Dear colleague,

In a two-orbital model of the F 2s and Na 3s levels of NaF, four energies and one population determine the overlap of the orbitals, the sign with which they mix, and the constant of the weighted Wolfsberg–Helmholz formula. Below I derive this inversion and the errors it passes on to the parameters. I also derive the condition on the constant under which the weighted formula makes the lower level bonding, however unequal the two orbital energies are.

1. The model and the data

Take one fluorine and one sodium atom at the nearest-neighbour distance of the rock-salt crystal. This is half the lattice constant of 4.63 Å (compiled value, Wikipedia), or 2.315 Å. Keep one real normalised orbital on each atom, φi for F 2s and φj for Na 3s, and leave out all other orbitals and neighbours. Everything I infer belongs to this pair model.

The one-electron Hamiltonian has the elements Hii, Hjj and Hij, and the orbitals have the overlap S. I choose their relative phase so that 0 < S < 1. Energies are counted from the vacuum level, with Hii < Hjj < 0, and I assume that the diagonal elements equal the levels of the uncoupled orbitals. A state ci φi + cj φj of energy E obeys

(Hii − E) ci + (Hij − ES) cj = 0,
(Hij − ES) ci + (Hjj − E) cj = 0.   (1)

Define the mean energy, the separation and the asymmetry by

M = (Hii + Hjj)/2,   Δ = Hjj − Hii,   D = (Hii − Hjj)/(Hii + Hjj).   (2)

Then M < 0 and 0 < D < 1, with Hii = M(1 + D) and Hjj = M(1 − D). I write the off-diagonal element as

Hij = K′SM.   (3)

The plain Wolfsberg–Helmholz formula sets K′ equal to a constant K. The weighted formula, which is the model to be fitted, sets

K′ = K + D² + D⁴(1 − K).   (4)

The two agree at D = 0.

Call the two eigenvalues E₋ and E₊. The shift δ = Hii − E₋ is the lowering of the deep level, and ε = E₊ − Hjj is the rise of the shallow one. Let q be the Mulliken population on sodium for one electron in the lower state, that is, q = cj² + ci cj S with the state normalised. The following values are made for the exercise and rounded, as a one-electron calculation on the pair might deliver them. Please treat the stated uncertainties as independent standard errors.

Uncoupled F 2s level: Hii = (−40.0 ± 0.1) eV
Uncoupled Na 3s level: Hjj = (−5.1 ± 0.1) eV
Lowering of the deep level: δ = (0.044 ± 0.004) eV
Rise of the shallow level: ε = (1.67 ± 0.02) eV
Sodium population of the lower state: q = 0.008 ± 0.002

The problem is to find S, K′ and K, with their errors, and to decide whether the lower state is bonding.

2. The levels in terms of their mixing ratios

Since Hii and Hjj are expectation values of the energy, the variational principle gives E₋ ≤ Hii and E₊ ≥ Hjj. Neither δ nor ε can therefore be negative. The lower state cannot be pure φj, whose energy lies above Hii, and for the like reason the upper state cannot be pure φi. Apart from normalisation I may thus write

ψ₋ = φi + r φj,   ψ₊ = φj − t φi.   (5)

Put ci = 1, cj = r and E = E₋ into (1). The second equation gives Hij − E₋S = −r(Hjj − E₋). The first then gives Hii − E₋ = r²(Hjj − E₋), which is δ = r²(Δ + δ). The same steps with ci = −t, cj = 1 and E = E₊ give ε = t²(Δ + ε). Hence

r² = δ/(Δ + δ),   t² = ε/(Δ + ε),   (6)

and both r and t lie between −1 and 1.

The two states have different energies, so both their overlap and the Hamiltonian element between them vanish:

(1 − rt)S − t + r = 0,   (1 − rt)Hij − tHii + rHjj = 0.

Solving for the two off-diagonal quantities gives

S = (t − r)/(1 − rt),   Hij = (tHii − rHjj)/(1 − rt).   (7)

As 1 − rt is positive, the convention S > 0 means t > r. Divide Hij by SM and insert Hii = M(1 + D) and Hjj = M(1 − D) to obtain

K′ = 1 + D(t + r)/(t − r).   (8)

The population is q = r(r + S)/(1 + 2Sr + r²). By (7), the numerator equals rt(1 − r²)/(1 − rt) and the denominator equals (1 − r²)(1 + rt)/(1 − rt), so that

q = rt/(1 + rt).   (9)

No expansion in S or in the coupling has been made in these relations.

3. Normal and counterintuitive mixing

I call the mixing normal when r > 0, so that the orbitals enter the lower state in phase and that state is bonding. I call it counterintuitive when r < 0. Subtracting 1 + D from (8) defines a margin G:

G = K′ − 1 − D = 2Dr/(t − r).   (10)

Because D and t − r are positive, G has the sign of r. The mixing is normal if and only if

K′ > 1 + D.   (11)

The criterion extends to D = 0. There the states are φi ± φj, and the in-phase energy minus the out-of-phase energy is 2MS(K′ − 1)/(1 − S²), which is negative when K′ > 1.

The margin measures the Hamiltonian element between φi and φj − Sφi, the part of the sodium orbital that is orthogonal to the fluorine orbital. This coupling is

V = Hij − Hii S = SMG,   (12)

so normal mixing corresponds to V < 0.

Equation (8) also gives K′ − 1 + D = 2Dt/(t − r), so t is positive whenever K′ ≥ 1. If then r < 0, both states in (5) are out-of-phase combinations. By (9) the lower state carries a negative population on sodium, and its population on fluorine, 1 − q, exceeds one. Its energy still lies below Hii, since δ depends on r².

For the plain formula the margin is G = K − 1 − D. With any constant between 1 and 2, it turns negative once D > K − 1. Since Hjj/Hii = (1 − D)/(1 + D), counterintuitive mixing then occurs for every pair with Hjj/Hii < (2 − K)/K.

4. What the weighting does

With (4) the margin becomes G = (K − 1)(1 − D⁴) − D(1 − D). Both terms contain the factor 1 − D, because 1 − D⁴ = (1 − D)(1 + D)(1 + D²). Therefore

G = (1 − D)B,   B = (K − 1)(1 + D)(1 + D²) − D.   (13)

For 0 ≤ D < 1 the mixing is normal when B > 0, that is, when K − 1 exceeds

f(D) = D/[(1 + D)(1 + D²)].

The derivative of f has the sign of 1 − D² − 2D³. This polynomial falls steadily from 1 to −2 as D runs from 0 to 1, so f has a single maximum, at D = 0.657. The weighted formula thus gives normal mixing over the whole range 0 ≤ D < 1, and for every overlap between 0 and 1, if and only if

K > Kc = 1 + max f = 1.277.   (14)

The data have to tell us on which side of Kc the constant lies.

5. The inversion

The two uncoupled levels give M = −22.55 eV, Δ = 34.9 eV and D = 0.7738. With the two shifts, (6) gives |r| = 0.0355 and |t| = 0.214. Since ε > δ, we have |t| > |r|, and the condition t > r forces t to be positive. It leaves the sign of r open.

Either sign is a solution. For any admissible r and t, the elements (7) make the two states (5) orthogonal and uncoupled, so those states are the eigenstates and their shifts obey (6). For each sign I take S from (7), K′ from (8) and q from (9). The constant follows from (4), which is linear in K:

K = (K′ − D² − D⁴)/(1 − D⁴).   (15)

The two solutions are these.

Quantity | solution with r > 0 | solution with r < 0
S | 0.180 | 0.247
K′ | 2.082 | 1.553
G | 0.308 | -0.220
K | 1.753 | 0.929
predicted q | 0.0075 | -0.0076

Put back into (1), both sets return the same two levels. The four energies therefore cannot tell you whether the lower state is bonding, however precisely you know them. The second solution needs a constant below Kc, as (14) requires of any counterintuitive solution of the weighted formula.

The population settles the sign. The value q = 0.008 ± 0.002 lies within one standard error of the first prediction, and it differs from the second by 0.016. I adopt the first solution, for which Hij = −8.43 eV and V = −1.25 eV. In the next section I weigh the rejected difference against its error.

6. How the errors carry through

I work to first order in the errors of the four energies. Taking logarithms of (6) and using Δ/(Δ + δ) = 1 − r² and Δ/(Δ + ε) = 1 − t², I find

dr/r = ½(1 − r²)(dδ/δ − dΔ/Δ),
dt/t = ½(1 − t²)(dε/ε − dΔ/Δ).   (16)

From the definitions (2),

dΔ = dHjj − dHii,   dD = [(1 − D)dHii − (1 + D)dHjj]/(2M).   (17)

By the addition theorem of the hyperbolic tangent, the first of equations (7) reads artanh S = artanh t − artanh r. Its differential is dS/(1 − S²) = dt/(1 − t²) − dr/(1 − r²), and (16) turns this into

dS = ½(1 − S²)[t dε/ε − r dδ/δ − (t − r)dΔ/Δ].   (18)

In (8), the differential of (t + r)/(t − r) is 2rt(dr/r − dt/t)/(t − r)². With the abbreviation A = Drt/(t − r)², which here equals 0.185, this gives

dK′ = (K′ − 1)dD/D + A[(1 − r²)dδ/δ − (1 − t²)dε/ε − (t² − r²)dΔ/Δ].   (19)

The margin changes by dG = dK′ − dD. Finally, differentiating (4) and solving for dK gives

dK = {dK′ − [2D − 4D³(K − 1)]dD}/(1 − D⁴).   (20)

At fixed D, an error in K′ is thus magnified in K by 1/(1 − D⁴), which is 1.56 for our pair.

Raising each datum by one standard error, with the other three held fixed, produces the following changes.

Datum raised | change of S | change of K′ | change of K
δ | -0.0016 | 0.0168 | 0.0262
ε | 0.0012 | -0.0021 | -0.0033
Hii | 0.0002 | -0.0007 | -0.0009
Hjj | -0.0002 | 0.0055 | 0.0076

Because the errors of the data are independent, the standard error of each result is the root of the sum of the squares in its column. The errors of D and G follow in the same way:

S = 0.180 ± 0.002
K′ = 2.082 ± 0.018
K = 1.753 ± 0.027
D = 0.774 ± 0.004
G = 0.308 ± 0.017

The constant lies 17 standard errors above Kc. The covariance of S and K is the sum, over the four rows, of the products of their entries. Divided by the two standard errors, it gives a correlation coefficient of -0.85, so an overestimate of the overlap tends to come with an underestimate of the constant.

The shift δ supplies 91 percent of the variance of K, and it is the datum you should improve first. Were it free of error, the standard error of K would fall to 0.008. To check the linearisation in this leading term, I repeat the full inversion with δ raised and lowered by one standard error. The constant then changes by 0.0258 and -0.0265, against the linear values ±0.0262.

For small δ we have r² → δ/Δ and A → Dr/t, so on the adopted branch the coefficient of dδ in (19) approaches D/[t√(Δδ)]. A fixed absolute error in δ therefore contributes to the error of K′ in proportion to 1/√δ, as long as δ, though small, remains large compared with its error, as the linearisation requires.

The predicted population has an error too. From (9), dq = q(1 − q)(dr/r + dt/t), and with (16) this gives a standard error of 4 × 10⁻⁴ for the rejected solution. Combined in quadrature with the error of the given population, it puts that solution 7.7 standard errors from the datum.

A misplaced vacuum level would be an error common to Hii and Hjj, and so is not contained in the table. Let both be raised by z, with both remaining negative. The differences Δ, δ and ε stay the same, and with them r, t, S and q, so the verdict on the mixing is unaffected. By (17), however, dD = −Dz/M, and (19) and (20) give

dK = −[K′ − 1 − 2D² + 4D⁴(K − 1)]z/[M(1 − D⁴)].   (21)

This amounts to 0.067 for each eV of offset. An offset of 0.41 eV would move K by its whole standard error, so the inferred constant has to be quoted together with its zero of energy.

7. What the inferred constant implies

The result agrees within one standard error with the round value K = 7/4 = 1.75, which I use from here on. The bracket in (13) becomes

B = 3/4 − D/4 + (3/4)D²(1 + D).   (22)

For 0 ≤ D < 1 its first two terms together exceed 1/2, and the last is not negative. The weighted formula therefore gives normal mixing throughout this range. The plain formula with the same constant gives counterintuitive mixing for D > 3/4, or Hjj/Hii < 1/7. Our pair has Hjj/Hii = 0.128, and its D lies 6.0 standard errors above 3/4. The plain margin would be G = -0.024, whereas the weighted one is 0.306.

To predict the population for other orbital energies, put ρ = r/t. Equation (8) gives ρ = (K′ − 1 − D)/(K′ − 1 + D), and (7) becomes the quadratic ρSt² + (1 − ρ)t − S = 0. For K′ ≥ 1 we have ρ < 1, so its left side rises from −S at t = 0 to the positive value (1 − ρ)(1 − S) at t = 1. The root between them, and the population that follows from (9), are

t = 2S/{1 − ρ + √[(1 − ρ)² + 4ρS²]},   q = ρt²/(1 + ρt²).   (23)

Holding Hii and the inferred S fixed, I move the shallow level through four values, of which the third is that of our pair.

Hjj in eV | D | weighted K′ | q, weighted | q, plain
−20 | 0.333 | 1.852 | 0.03939 | 0.02985
−10 | 0.600 | 2.013 | 0.01427 | 0.00447
−5.1 | 0.774 | 2.080 | 0.00747 | -0.00049
−1 | 0.951 | 2.041 | 0.00158 | -0.00308

The plain population changes sign between the second and third rows, while the weighted one stays positive.

The plot below shows the same contrast in the margin G, which depends only on D and K and is positive for normal mixing. With K = 7/4 the plain margin changes sign at D = 3/4, whereas the weighted one stays positive and reaches zero only as D tends to 1; with K = Kc = 1.277 the weighted curve just touches zero at D = 0.657. The points are the two solutions for our pair at D = 0.774, of which the rejected one lies on the weighted curve for K = 0.929, below zero.

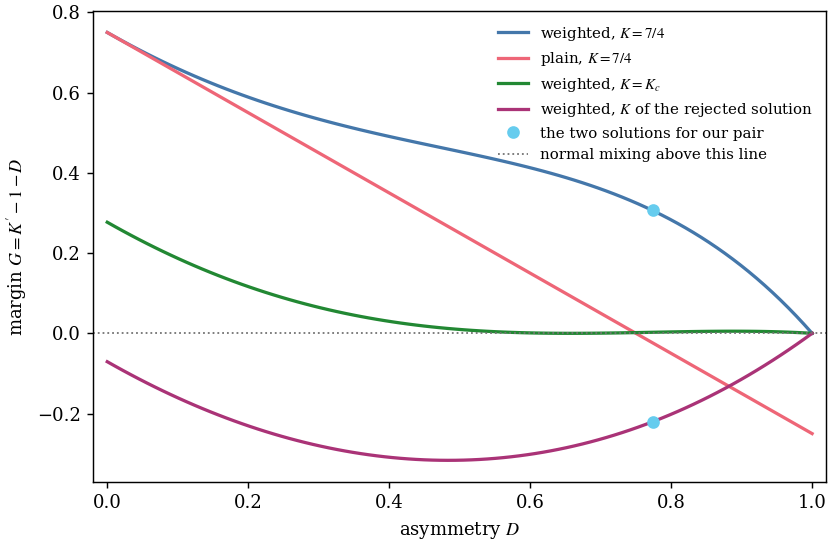

Now let Hjj go to zero at fixed Hii and S. Then D tends to 1, and (4) shows that K′ tends to 2 whatever the value of K. Since M(1 − D) = Hjj, equations (12) and (13) combine to

V = Hij − Hii S = S Hjj B.   (24)

The bracket B tends to 4(K − 1) − 1, so the coupling vanishes with Hjj; for K = 7/4 it does so as 2S Hjj, from the negative side. In (23), ρ tends to zero and t to S. The lower state becomes the pure F 2s orbital, and the upper one becomes φj − Sφi. The plain coupling tends instead to (K − 2)S Hii/2, which for our values is the positive energy 0.90 eV. Because the weighted K′ loses its dependence on K in this limit, such a pair carries no information on the constant, and the factor 1/(1 − D⁴) in (20) diverges accordingly.

Our data fix K′ at a single value of D, so the inferred K rests on (4) as a premise. The plain formula with its constant raised to 2.08 would reproduce the same five numbers. The two descriptions separate at D = 0, where one predicts K′ = 1.75 and the other K′ = 2.08. If you assume one constant for all pairs, a second pair with equal orbital energies would thus test the weighting itself.

With best regards,
your colleague in theory